# Sizing a barrier that stops electrons in bilayer graphene

**The need.** A strip of bilayer graphene carries a collimated electron beam that meets a gate-defined barrier head-on. In the off state, at most one electron in a million may pass. The barrier should be as short as possible, and it must tolerate an error of ±1 nm in its width $D$ and a drift of ±50 meV in its height $V_0$.

The electrons have energy $E = 20$ meV, measured from the point where the bands touch outside the barrier. The design variables are $D$ and $w = V_0 - E$, the depth of the electron's energy below the band-touching point inside the barrier. The map shows the transmission $T$ calculated for a sharp-edged barrier with a four-band model, which keeps all four atomic sites of the unit cell. The dashed curves come from a low-energy model that eliminates two of them. Each model has one contour for $T = 10^{-2}$ and one for $T = 10^{-6}$.

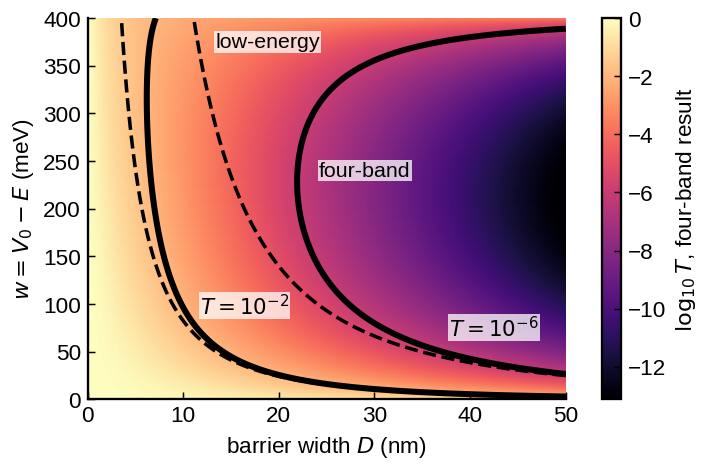

## What the two models do with $w$

Bilayer graphene has no overall band gap, so hole states are available inside the barrier. At normal incidence, however, they have the wrong symmetry under exchange of the two layers, and the electron can't enter them. The states with its own symmetry do have a gap, which starts at the band-touching point and extends downward by the interlayer coupling, $\gamma_1 = 400$ meV. Thus $w$ says how far into this private gap the electron has been pushed.

Within the gap the wave decays as $e^{-\kappa x}$, and the two models give

$$\hbar v\kappa = \sqrt{w(\gamma_1 - w)} \quad\text{(four-band)}, \qquad \hbar v\kappa = \sqrt{w\gamma_1} \quad\text{(low-energy)},$$

with $\hbar v = 658$ meV nm. The low-energy model has lost the far edge of the gap. For it, a higher barrier always blocks better, so its dashed curves keep leaning left all the way up. The four-band model knows that decay is strongest near mid-gap and weakens again beyond it, so its $10^{-6}$ contour turns back.

This decides the design. Follow the right-hand dashed curve to the top edge and read off the width: that is the shortest barrier the low-energy model offers on this map. The colour at that spot gives the four-band verdict, a transmission of about $4 \times 10^{-3}$, thousands of times over the limit. Along the top edge $\kappa$ has fallen to zero, and extra width brings only a slow decrease, roughly as $1/D^2$.

The low-energy model is still useful where the solid and dashed curves run together, towards the lower right. There $w$ is small compared with $\gamma_1$, but the barrier must be long.

## Choosing the point

The shortest barrier that meets the limit lies at the leftmost point of the right-hand solid curve. This point has a second advantage: the contour is vertical there, so a small drift in gate voltage hardly changes the width required. I therefore set $w = 230$ meV, which means $V_0 = 250$ meV.

The turning point lies somewhat above mid-gap because $\kappa$ isn't the only influence. The mismatch between the waves inside and outside the barrier also reflects, and it grows with $w$. In a short barrier, where there is less decay, this counts for more. Compare the height at which the $10^{-2}$ contour turns: it is clearly greater.

Now add the tolerances. Drift takes $w$ from 180 to 280 meV. At both ends of that range the $10^{-6}$ contour lies a little below 23 nm. A nominal width of 24 nm, made 1 nm too short, would only just pass. I take 25 nm, so that even the shortest barrier, at 24 nm, keeps about 1 nm in hand.

**Choice: $D = 25$ nm, $w = 230$ meV.**

To find the margin at the nominal setting, subtract the width at the contour's turning point from 25 nm. About 3 nm remain. With

$$\kappa = \frac{\sqrt{230 \times 170}}{658}\ \text{nm}^{-1} = 0.30\ \text{nm}^{-1},$$

this spare width lowers the transmission by a factor of $e^{2 \times 0.30 \times 3} = e^{1.8} \approx 6$. The full formula gives $T = 1.6 \times 10^{-7}$. In the worst permitted case, 24 nm and 280 meV, $T$ is $4.9 \times 10^{-7}$, still a factor of two below the limit.

This margin covers errors in width and gate voltage. It doesn't cover uncertainty in the band parameters, for which round values were used, or the weaker skew hopping between the layers, which was left out. The device must also preserve the symmetry that creates the private gap: the beam must arrive at normal incidence, the gates must hold both layers at the same energy, and the current should run along a zigzag direction of the crystal, where skew hopping leaves the symmetry intact. If any of these conditions fails, electrons can enter the hole states, and extra width no longer guarantees a lower leakage.